# Trap-filled-limit voltage of an oxide cell

## Question

An insulating film of thickness $L$ and permittivity $\varepsilon$ contains a uniform density $N_t$ of deep electron traps, which are empty and neutral before injection. One electrode injects electrons.

- (a) Derive the equation for the field in the film.
- (b) Find the voltage set by completely filled traps.
- (c) Show that the current rises steeply at this voltage.
- (d) Evaluate the result for a model film of the HfO$_2$ type, with $L=$ 10 nm and $N_t=$ 10¹⁹ cm$^{-3}$.

## Premises and conventions

1. The problem is one-dimensional and steady. The cathode is at $x=0$ and the anode at $x=L$.
2. $q>0$ is the elementary charge. The electric field points from anode to cathode, so its $x$ component is $-F(x)$ with $F\ge 0$. The voltage is the potential of the anode side of the film minus that of the cathode side:
$$V=\int_0^L F\,dx .$$
3. The mobile electrons, of density $n(x)$, move by drift with constant mobility $\mu$. Diffusion is left out. Trapped electrons, of density $n_t(x)$, do not move.
4. The film holds no holes, no fixed charge and no mobile electrons other than the injected ones. A trap is neutral when empty and carries charge $-q$ when filled.
5. The cathode supplies as many electrons as the film can carry. This is expressed by $F(0)=0$.
6. Traps capture electrons at the rate $c\,n(N_t-n_t)$ and release them at the rate $e\,n_t$, both per unit volume, with constant $c$ and $e$. Define $N_1=e/c$. Traps are called deep when $r=N_1/N_t\ll1$.

## Part (a): the field equation

**Trap occupation.** In the steady state capture balances release:
$$c\,n(N_t-n_t)=e\,n_t\quad\Longrightarrow\quad n_t=N_t\,\frac{n}{n+N_1}.$$
Half the traps are filled where $n=N_1$.

**Current.** Electrons drift towards the anode with speed $\mu F$. The magnitude of the current density is
$$J=q\mu nF .$$
Because capture and release balance at each point, mobile electrons are neither gained nor lost there, and $J$ does not depend on $x$.

**Gauss's law.** The charge density is $-q(n+n_t)$ and the field component is $-F$. The two minus signs cancel:
$$\frac{dF}{dx}=\frac{q}{\varepsilon}\left(n+N_t\frac{n}{n+N_1}\right),\qquad n=\frac{J}{q\mu F}.$$

**Scaled form.** Introduce
$$F_0=\frac{qN_tL}{\varepsilon},\quad J_0=q\mu N_1F_0,\quad s=\frac xL,\quad f=\frac F{F_0},\quad j=\frac J{J_0}.$$
Then $n=N_1j/f$. Inserting this and multiplying Gauss's law by $L/F_0$ gives
$$\boxed{\frac{df}{ds}=\frac{rj}{f}+\frac{j}{j+f},\qquad f(0)=0}$$
The first term is the mobile charge and the second is the trapped charge, which equals the filled fraction $n_t/N_t$. The voltage becomes
$$V=F_0L\int_0^1 f\,ds .$$

## Part (b): the voltage of completely filled traps

Suppose that every trap is filled and that the mobile charge is left out. Gauss's law then reads $dF/dx=qN_t/\varepsilon$. With $F(0)=0$,
$$F(x)=\frac{qN_t}{\varepsilon}x .$$
Integration over the film gives the trap-filled-limit voltage
$$\boxed{V_{\rm TFL}=\int_0^L\frac{qN_t}{\varepsilon}x\,dx=\frac{qN_tL^2}{2\varepsilon}=\frac{F_0L}{2}}$$

This is an electrostatic statement about one charge distribution. Part (c) proves that the cell approaches this distribution, and that the current rises steeply there.

## Part (c): the steep rise of the current

Throughout this part $j>0$.

**Step 1: the voltage grows with the current.** Write $G(f,j)$ for the right-hand side of the field equation. At fixed $f>0$,
$$\frac{\partial G}{\partial j}=\frac rf+\frac{f}{(j+f)^2}>0 .$$
Separation of variables gives $s=\int_0^f dg/G(g,j)$. A larger $j$ makes the integrand smaller, so a larger $f$ is needed to reach the same $s$. The field therefore grows with $j$ at every $s>0$, and so does $V$. Two different currents cannot belong to the same voltage.

**Step 2: a lower bound on the voltage.** The mobile term is positive. Dropping it gives
$$\frac{df}{ds}\ge\frac{j}{j+f}\quad\Longrightarrow\quad\left(1+\frac fj\right)\frac{df}{ds}\ge1\quad\Longrightarrow\quad f+\frac{f^2}{2j}\ge s .$$
Let $t=s-s^2/(2j)$. If $t<0$, then $f\ge0>t$. If $t\ge0$, then $t\le s$ and
$$t+\frac{t^2}{2j}\le t+\frac{s^2}{2j}=s\le f+\frac{f^2}{2j}.$$
The function $y+y^2/(2j)$ increases for $y\ge0$, so $t\le f$. In both cases
$$f\ge s-\frac{s^2}{2j}.$$
Integrating from 0 to 1 and using $V/V_{\rm TFL}=2\int_0^1f\,ds$,
$$\frac{V}{V_{\rm TFL}}\ge1-\frac1{3j}.$$

**Step 3: an upper bound on the voltage.** Multiply the field equation by $f$ and drop the trap term, which is not negative:
$$f\frac{df}{ds}\ge rj\quad\Longrightarrow\quad f\ge\sqrt{2rjs}.$$
Return to the field equation. The filled fraction is at most 1, and the bound just found limits the mobile term:
$$\frac{df}{ds}\le1+\frac{rj}{\sqrt{2rjs}}=1+\sqrt{\frac{rj}{2s}}\quad\Longrightarrow\quad f\le s+\sqrt{2rjs}.$$
A second integration gives
$$\int_0^1f\,ds\le\frac12+\frac23\sqrt{2rj}.$$

**Step 4: the squeeze.** Together the two bounds read
$$\boxed{1-\frac{1}{3j}\;\le\;\frac{V}{V_{\rm TFL}}\;\le\;1+\frac43\sqrt{2rj}}$$
If $r\to0$ while $j\to\infty$ and $rj\to0$, both sides tend to 1. In terms of the current density, these conditions are
$$q\mu N_1F_0\ll J\ll q\mu N_tF_0 .$$
The ends of this range have the ratio $N_t/N_1=1/r$. For sufficiently deep traps the current thus crosses a wide range while the voltage stays close to $V_{\rm TFL}$.

**Step 5: the size of the rise.** Choose a relative voltage tolerance $\delta$ between 0 and 1. The lower bound keeps $V$ at or above $(1-\delta)V_{\rm TFL}$ if
$$j\ge j_1=\frac1{3\delta}.$$
The upper bound keeps $V$ at or below $(1+\delta)V_{\rm TFL}$ if
$$j\le j_2=\frac{9\delta^2}{32r}.$$
Hence, when $j_2>j_1$, the current grows by at least the factor
$$\frac{j_2}{j_1}=\frac{27\,\delta^3}{32}\,\frac{N_t}{N_1}$$
between $(1-\delta)V_{\rm TFL}$ and $(1+\delta)V_{\rm TFL}$. At fixed $\delta$ this factor grows without limit as $N_1/N_t\to0$. This is the meaning of "steep" in the result.

**Step 6: the traps are full during the rise.** The filled fraction $j/(j+f)$ is smallest at the anode, where $f$ is largest. Step 3 gives $f(1)\le1+\sqrt{2rj}$, so throughout the film
$$\frac{n_t}{N_t}\ge\frac{j}{j+1+\sqrt{2rj}} .$$
Under the conditions of Step 4 the right-hand side tends to 1. The trapped charge therefore approaches the distribution assumed in part (b).

**Step 7: the limiting characteristic.** The field equation can also be integrated in closed form. With $A=rj/(1+r)$,
$$\frac{ds}{df}=\frac{f(j+f)}{j\,[f+r(j+f)]},$$
$$s=\frac{1}{j(1+r)}\left[\frac{f^2}{2}+\frac{j}{1+r}f-\frac{jA}{1+r}\ln\!\left(1+\frac fA\right)\right].$$
For $r\to0$ at fixed $j$, $A\ln(1+f/A)\to0$, and the solution becomes
$$s=f+\frac{f^2}{2j}\quad\Longrightarrow\quad f=\sqrt{j^2+2js}-j .$$
Here $f<s$ for $s>0$, so $V<V_{\rm TFL}$ at every finite $j$. As $j\to\infty$, $f\to s$ and $V\to V_{\rm TFL}$. In this limit the curve of $J/J_0$ against $V$ has a vertical asymptote at $V_{\rm TFL}$.

## Part (d): numerical illustration

The thickness and trap density are those of the question. The relative permittivity is assumed to be 20, and the release parameter is assumed to be $N_1=$ 10¹⁰ cm$^{-3}$. The results below belong to this model film.

**Voltage.** The field scale $F_0=qN_tL/\varepsilon$ is the anode field when all traps are filled and mobile charge is left out. Its value is 9.05 × 10⁵ V/cm. The trap-filled-limit voltage is

**$V_{\rm TFL}=qN_tL^2/(2\varepsilon)=$ 0.452 V.**

**Steepness.** The ratio $r=N_1/N_t$ is 1.00 × 10⁻⁹. For a tolerance $\delta=$ 0.1, Step 5 gives $j_1=$ 3.33 and $j_2=$ 2.81 × 10⁶. Between 0.407 V and 0.498 V the current grows by a factor of at least 8.44 × 10⁵. A current proportional to $V^2$ would grow by a factor of 1.49 over the same interval.

**Check by direct solution.** For a chosen $j$, the closed form of Step 7 with $s=1$ is solved for the anode value $f(1)$. The voltage then follows from
$$\frac{V}{V_{\rm TFL}}=2\int_0^{f(1)}f\,\frac{ds}{df}\,df .$$
The rows below use one current below the window, its lower end $j_1$, its geometric mean $\sqrt{j_1j_2}$ and its upper end $j_2$.

| $J/J_0$ | $V/V_{\rm TFL}$ | $V$ in V | Filled fraction at the anode |
|---|---|---|---|
| 0.1 | 0.435 | 0.197 | 0.218 |
| 3.33 | 0.917 | 0.415 | 0.791 |
| 3060 | 1.00 | 0.452 | 1.00 |
| 2.81 × 10⁶ | 1.03 | 0.465 | 1.00 |

The voltages at $j_1$ and $j_2$ lie inside the bounds of Step 4. At the geometric mean the directly solved voltage agrees with $qN_tL^2/(2\varepsilon)$ to better than one part in a thousand.

The plot below shows the directly solved voltage against the current density on a logarithmic axis, together with the two bounds of Step 4, for fixed $r=$ 1.00 × 10⁻⁹. Between the marked currents $j_1$ and $j_2$ the voltage stays within the tolerance $\delta=$ 0.1 of $V_{\rm TFL}$. This nearly flat stretch is the steep rise of the current, seen with the axes exchanged.

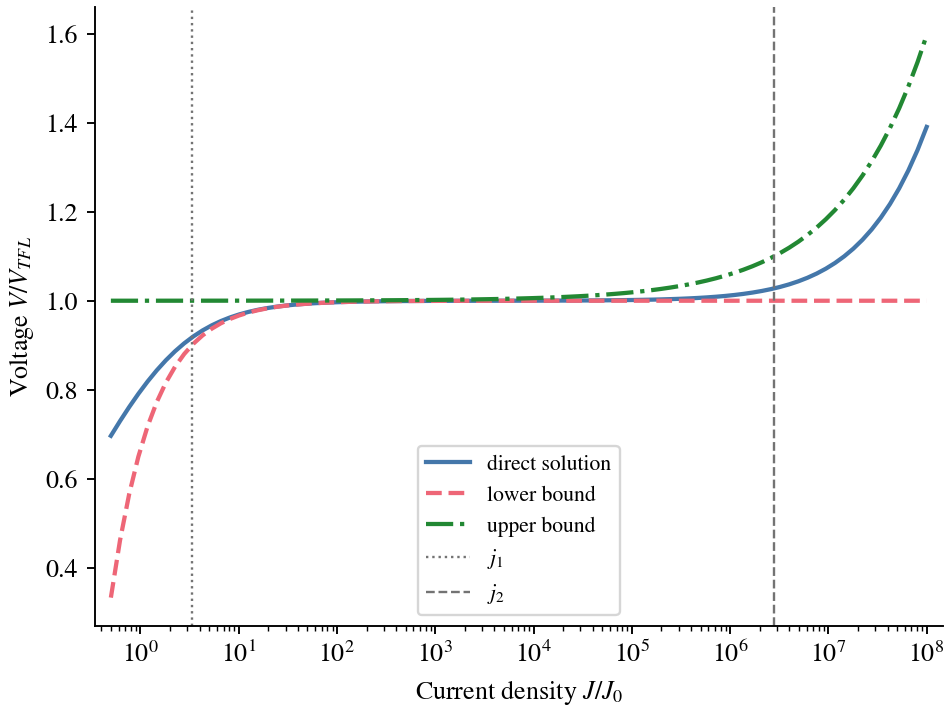

